Dear colleague,

The out-of-band lines $4d$–$nf$ of $\mathrm{Sn}^{13+}$, with $n>4$, follow from two quantum defects. For an ion of charge $q$ with one active electron outside a fixed core, the photon energy is

$$E_n=\mathrm{Ry}\,(q+1)^2\left[\frac{1}{(4-d_1)^2}-\frac{1}{(n-d_2)^2}\right],\qquad \mathrm{Ry}=\tfrac12E_h .$$

Here $d_1$ belongs to the $4d$ level and $d_2$ to the $nf$ series. The lines converge on the ionisation limit, and their spacing tends to a multiple of $n^{-3}$. Below I derive this twice, first from a phase integral and then from an operator factorisation. After that come numbers for a model ion, and last the premises of each route.

## Common ground

The charge $q=13$ counts the ion with its active electron in place. Removing that electron leaves a core of charge $Z=q+1=$ 14, in units of the elementary charge. The core holds 36 electrons, since the tin nucleus has charge 50. At large distance the active electron therefore sees the potential energy $-ZE_ha_0/r$. This is why $q+1$, and not $q$, stands in the formula.

I take the core to be spherical and the same in both states, the nucleus to be infinitely heavy, and the motion to be nonrelativistic and without spin–orbit coupling. The core energy then cancels in the transition, and the photon energy is the difference of two one-electron energies. Energies are counted from the separated core and electron, so bound levels are negative.

Scaled variables remove the charge from the Coulomb tail. Let $x=Zr/a_0$ and let the one-electron energy be $Z^2E_h\,\varepsilon$. The radial function $u(x)$, which is $x$ times the radial part of the orbital, obeys

$$-\frac12u''+\left[\frac{l(l+1)}{2x^2}+v(x)\right]u=\varepsilon u ,\qquad v\to-\frac1x\ \text{ at large }x .$$

For each bound level define the effective quantum number $\nu>0$ by $\varepsilon=-1/(2\nu^2)$. The photon energy becomes

$$E_n=Z^2E_h\,(\varepsilon_{nf}-\varepsilon_{4d})=\mathrm{Ry}\,Z^2\left[\frac1{\nu_{4d}^2}-\frac1{\nu_{nf}^2}\right].$$

The $4d$ level is a single number, so $d_1=4-\nu_{4d}$ is a definition that needs no further theory. What has to be derived is a statement about a whole series: $\nu_{nf}=n-d_2$ with one and the same $d_2$.

The label $n$ is fixed by counting nodes. A state $nl$ has $n-l-1$ radial nodes at finite $x>0$, which makes $n-4$ nodes for $nf$.

## First derivation: the phase integral

Let the potential be purely Coulombic outside a core radius, $v=-1/x$ for $x>x_c$, and let it be deeper than that inside. In the leading semiclassical order, with Langer's replacement of $l(l+1)$ by $\Lambda^2=(l+\tfrac12)^2$, the local wavenumber is

$$k(x)=\sqrt{2\varepsilon-2v(x)-\frac{\Lambda^2}{x^2}} .$$

For one classically allowed region between two turning points, the quantisation condition for a state with $n-l-1$ nodes is

$$\int k\,dx=\pi\left(n-l-\tfrac12\right).$$

**The Coulomb part.** First replace $v$ by $-1/x$ everywhere. The wavenumber is then

$$k_C=\sqrt{-\frac1{\nu^2}+\frac2x-\frac{\Lambda^2}{x^2}},$$

and for $\nu>\Lambda$ its turning points are $x_\pm=\nu^2(1\pm e)$ with $e=\sqrt{1-\Lambda^2/\nu^2}$. Substitute $x=\nu^2(1+e\cos\theta)$. Since $k_C=\sqrt{(x-x_-)(x_+-x)}/(\nu x)$, the integral turns into

$$\int_{x_-}^{x_+}k_C\,dx=\nu e^2\int_0^\pi\frac{\sin^2\theta}{1+e\cos\theta}\,d\theta=\pi\nu\left(1-\sqrt{1-e^2}\right)=\pi(\nu-\Lambda).$$

**The core part.** Let $x_c$ lie between $x_-$ and $x_+$. Beyond $x_c$ the wavenumbers $k$ and $k_C$ coincide, and so do their outer turning points. The two phase integrals therefore differ by a contribution from inside the core alone:

$$\pi\,\delta(\varepsilon)=\int_{x_{\rm in}}^{x_c}k\,dx-\int_{x_-}^{x_c}k_C\,dx ,$$

where $x_{\rm in}$ is the inner turning point of the full potential. The extra attraction makes $k$ larger than $k_C$ and moves $x_{\rm in}$ inward, so $\delta>0$.

**The quantised levels.** The total phase is $\pi(\nu-\Lambda)+\pi\delta$. Setting it equal to $\pi(n-l-\tfrac12)$ and inserting $\Lambda=l+\tfrac12$ gives

$$\nu=n-\delta(\varepsilon).$$

**Why one number serves the series.** Differentiate $\delta$ with respect to energy. Because $\partial k/\partial\varepsilon=1/k$, and because $k$ vanishes at the moving endpoints,

$$\pi\frac{d\delta}{d\varepsilon}=\int_{x_{\rm in}}^{x_c}\frac{dx}{k}-\int_{x_-}^{x_c}\frac{dx}{k_C}.$$

Both integrals cover a bounded region. Their endpoint singularities are inverse square roots, so they stay finite as $\varepsilon\to0$. Hence $\delta=d_2+O(\nu^{-2})$, where $d_2$ is the value at the ionisation threshold. A change of $\nu$ by $O(\nu^{-2})$ moves $1/\nu^2$ by $O(\nu^{-5})$, which falls faster than the line spacing found below. Taking $\delta=d_2$ throughout the series gives the formula.

A concrete core shows the size of the drift. Put all 36 core electrons on a thin spherical shell at an assumed scaled radius $x_c=$ 9, which is 34.0 pm. With $s$ the shell electron number divided by $Z$, the potential inside is $v=-(1+s)/x+s/x_c$. For $l=3$ the formula for $\delta$ gives 0.967 at $\nu=4$ and 0.956 at threshold.

## Second derivation: factorising the Hamiltonian

This route uses neither turning points nor a core radius. It represents the action of the core on the $f$ electron by an attractive inverse-square term, $v=-1/x-b/x^2$ with a constant $b>0$. In ordinary units the added energy is $-b\,E_ha_0^2/r^2$. This term has the same form as the centrifugal one, so the two combine. Define $\lambda$ by

$$\lambda(\lambda+1)=l(l+1)-2b,\qquad \lambda=-\tfrac12+\sqrt{(l+\tfrac12)^2-2b},$$

and let $b$ be small enough that $\lambda\ge\tfrac12$. The Hamiltonian is

$$h_\lambda=-\frac12\frac{d^2}{dx^2}+\frac{\lambda(\lambda+1)}{2x^2}-\frac1x .$$

Near the origin its solutions behave as $x^{\lambda+1}$ or $x^{-\lambda}$. The second is not square-integrable for $\lambda\ge\tfrac12$, so bound states start as $x^{\lambda+1}$.

**The factors.** Introduce

$$A_\lambda=\frac1{\sqrt2}\left(\frac{d}{dx}+w\right),\qquad A_\lambda^\dagger=\frac1{\sqrt2}\left(-\frac{d}{dx}+w\right),\qquad w=-\frac{\lambda+1}{x}+\frac1{\lambda+1}.$$

The products are $A_\lambda^\dagger A_\lambda=\tfrac12(-d^2/dx^2+w^2-w')$ and $A_\lambda A_\lambda^\dagger=\tfrac12(-d^2/dx^2+w^2+w')$. With

$$w^2=\frac{(\lambda+1)^2}{x^2}-\frac2x+\frac1{(\lambda+1)^2},\qquad w'=\frac{\lambda+1}{x^2},$$

they become

$$A_\lambda^\dagger A_\lambda=h_\lambda+\frac1{2(\lambda+1)^2},\qquad A_\lambda A_\lambda^\dagger=h_{\lambda+1}+\frac1{2(\lambda+1)^2}.$$

**The lowest level.** For a bound state $u$ of unit norm, the expectation value of $A_\lambda^\dagger A_\lambda$ is the squared norm of $A_\lambda u$. It cannot be negative, so $\varepsilon\ge-1/[2(\lambda+1)^2]$. Equality requires $A_\lambda u=0$, whose solution

$$u_0=x^{\lambda+1}e^{-x/(\lambda+1)}$$

is square-integrable. The bound is therefore reached, and it is the lowest level.

**The higher levels.** The two products imply $h_{\lambda+1}A_\lambda=A_\lambda h_\lambda$. If $u$ is a bound state of $h_\lambda$ above the lowest one, then $A_\lambda u$ is nonzero and is a bound state of $h_{\lambda+1}$ with the same energy. It has the right behaviour at the origin: the first two terms of $u$ are proportional to $x^{\lambda+1}[1-x/(\lambda+1)]$, and $A_\lambda$ cancels the leading powers, leaving $x^{\lambda+2}$.

In the other direction, $A_\lambda^\dagger$ carries each bound state of $h_{\lambda+1}$ back to one of $h_\lambda$. It annihilates none of them, because $A_\lambda^\dagger g=0$ has the growing solution $g=x^{-\lambda-1}e^{x/(\lambda+1)}$. Hence the levels of $h_\lambda$ above its lowest are precisely the levels of $h_{\lambda+1}$.

Repeat the step. The lowest level of $h_{\lambda+j}$ is $-1/[2(\lambda+j+1)^2]$, which rises to zero as $j$ grows. The energy of any bound state of $h_\lambda$ must therefore appear as a lowest level after finitely many steps. The complete bound spectrum is

$$\varepsilon_j=-\frac{1}{2(\lambda+1+j)^2},\qquad j=0,1,2,\dots$$

**The label.** By Sturm's oscillation theorem the state $j$ has $j$ nodes, so $j=n-l-1$. This gives

$$\nu=\lambda+1+j=n-(l-\lambda).$$

For $l=3$ the quantum defect is $d_2=3-\lambda$. It is the same number for every $n$, and it is positive because $b>0$ makes $\lambda<l$. Insertion into the photon energy gives the formula again. Conversely, a given defect fixes the strength of the core term, $2b=d_2(7-d_2)$.

The two calculations can be compared on common ground. Put the inverse-square potential into the phase integral. It replaces $\Lambda$ by $\sqrt{\Lambda^2-2b}=\lambda+\tfrac12$, and the quantisation condition returns $\nu=n-l+\lambda$, the level found by factorisation.

## Convergence and spacing

As $n\to\infty$ the second term in the bracket vanishes, and the photon energy rises to

$$E_\infty=\frac{\mathrm{Ry}\,Z^2}{(4-d_1)^2},$$

which is the energy needed to ionise the $4d$ state. With $\nu=n-d_2$, neighbouring lines are separated by

$$E_{n+1}-E_n=\mathrm{Ry}\,Z^2\left[\frac1{\nu^2}-\frac1{(\nu+1)^2}\right]=\mathrm{Ry}\,Z^2\,\frac{2m}{(m^2-\frac14)^2},\qquad m=n+\tfrac12-d_2 .$$

At large $n$ this tends to $2\,\mathrm{Ry}\,Z^2/n^3$. The expansion $2\,\mathrm{Ry}\,Z^2m^{-3}[1+1/(2m^2)+\dots]$ has no first-order correction in $1/m$.

## Numbers for a model ion

Take a model ion with the charge of $\mathrm{Sn}^{13+}$ and assumed defects $d_1=$ 1.35 and $d_2=$ 0.95. The positions below are those of the model.

| Line | Photon energy (eV) | Wavelength (nm) | Gap to next line (eV) |
|---|---|---|---|
| $4d$–$5f$ | 217 | 5.71 | 58.0 |
| $4d$–$6f$ | 275 | 4.51 | 31.7 |
| $4d$–$7f$ | 307 | 4.04 | 19.2 |
| $4d$–$8f$ | 326 | 3.80 | 12.5 |
| Limit | 380 | 3.26 | – |

For a band centred at 13.5 nm with a full width of 2 %, the $5f$ line lies on the short-wavelength side. Photon energies increase with $n$, so the rest of the series lies there too.

The first gap also shows that the law in $n^{-3}$ is a limit. At $n=5$, the expression $2\,\mathrm{Ry}\,Z^2/n^3$ gives 42.7 eV, which is below the tabulated gap.

The plot below shows the gap $E_{n+1}-E_n$ divided by $2\,\mathrm{Ry}\,Z^2/n^3$ and by $2\,\mathrm{Ry}\,Z^2/m^3$, with $m=n+\tfrac12-d_2$ and $d_2=$ 0.95 held fixed; the curves are drawn through all $n$, but only integers belong to lines. The first ratio falls slowly from 1.36 at $n=5$ towards 1. The second starts only 2.5 % above 1 and settles much sooner, because it has no first-order correction.

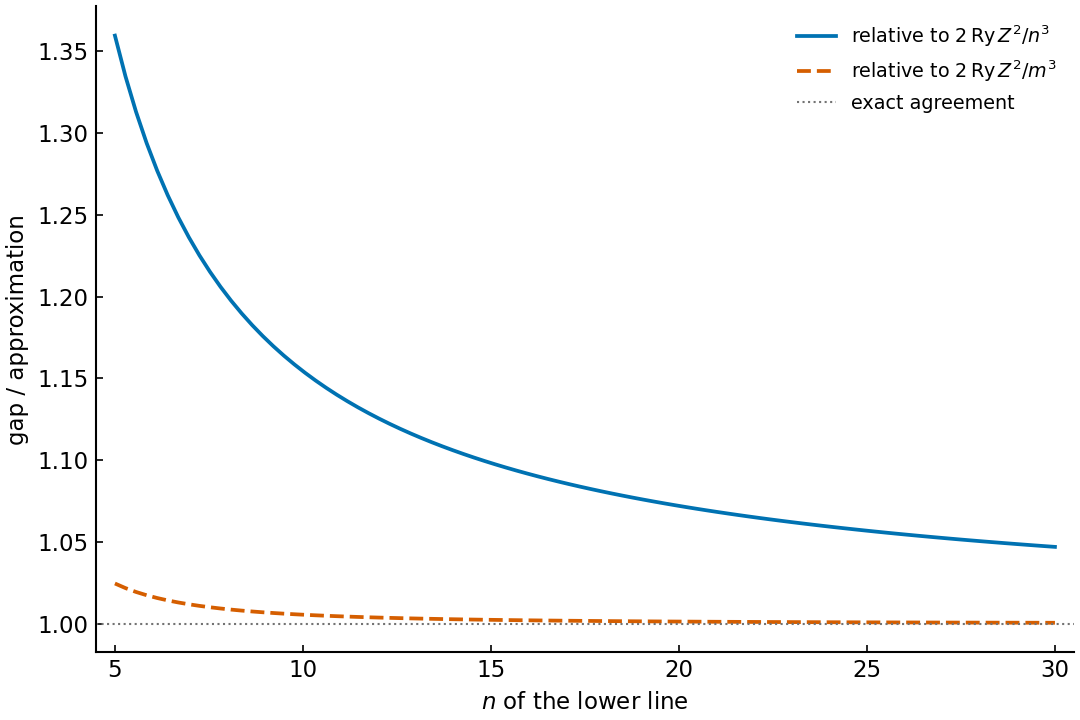

When you fit measured lines, the two defects act differently:

- **Changing $d_1$** shifts all lines together, by $2\,\mathrm{Ry}\,Z^2/(4-d_1)^3$ per unit of defect. An increase of 0.01 raises them by 2.87 eV to first order.
- **Changing $d_2$** shifts line $n$ by $-2\,\mathrm{Ry}\,Z^2/(n-d_2)^3$ per unit. The same increase lowers the $5f$ line by 0.803 eV, and the limit stays where it is.

The limit therefore determines $d_1$, and the distances of the lines from the limit determine $d_2$.

## What each route assumes

Both routes share the premises set out at the start: one active electron, a fixed spherical core, an infinitely heavy nucleus, and no relativistic or spin–orbit terms. Both use the $4d$ binding energy as an input through $d_1$.

**The phase integral** assumes:

- a local core potential that is more attractive than $-1/x$ inside $x_c$ and equal to it outside;
- one classically allowed region, with $x_c$ between the Coulomb turning points for every line used;
- the leading semiclassical order with Langer's replacement;
- a defect held at its threshold value along the series.

The shape of the potential inside the core is otherwise free.

**The factorisation** assumes:

- a core effect on the $f$ electron of the form $-b/x^2$ at all distances, with one $b$ for the series;
- $\lambda\ge\tfrac12$, so that the behaviour at the origin is fixed.

Within that potential it needs no semiclassical step, and the constancy of $d_2$ is a result. In the phase integral the constancy is the leading term of an expansion about the threshold.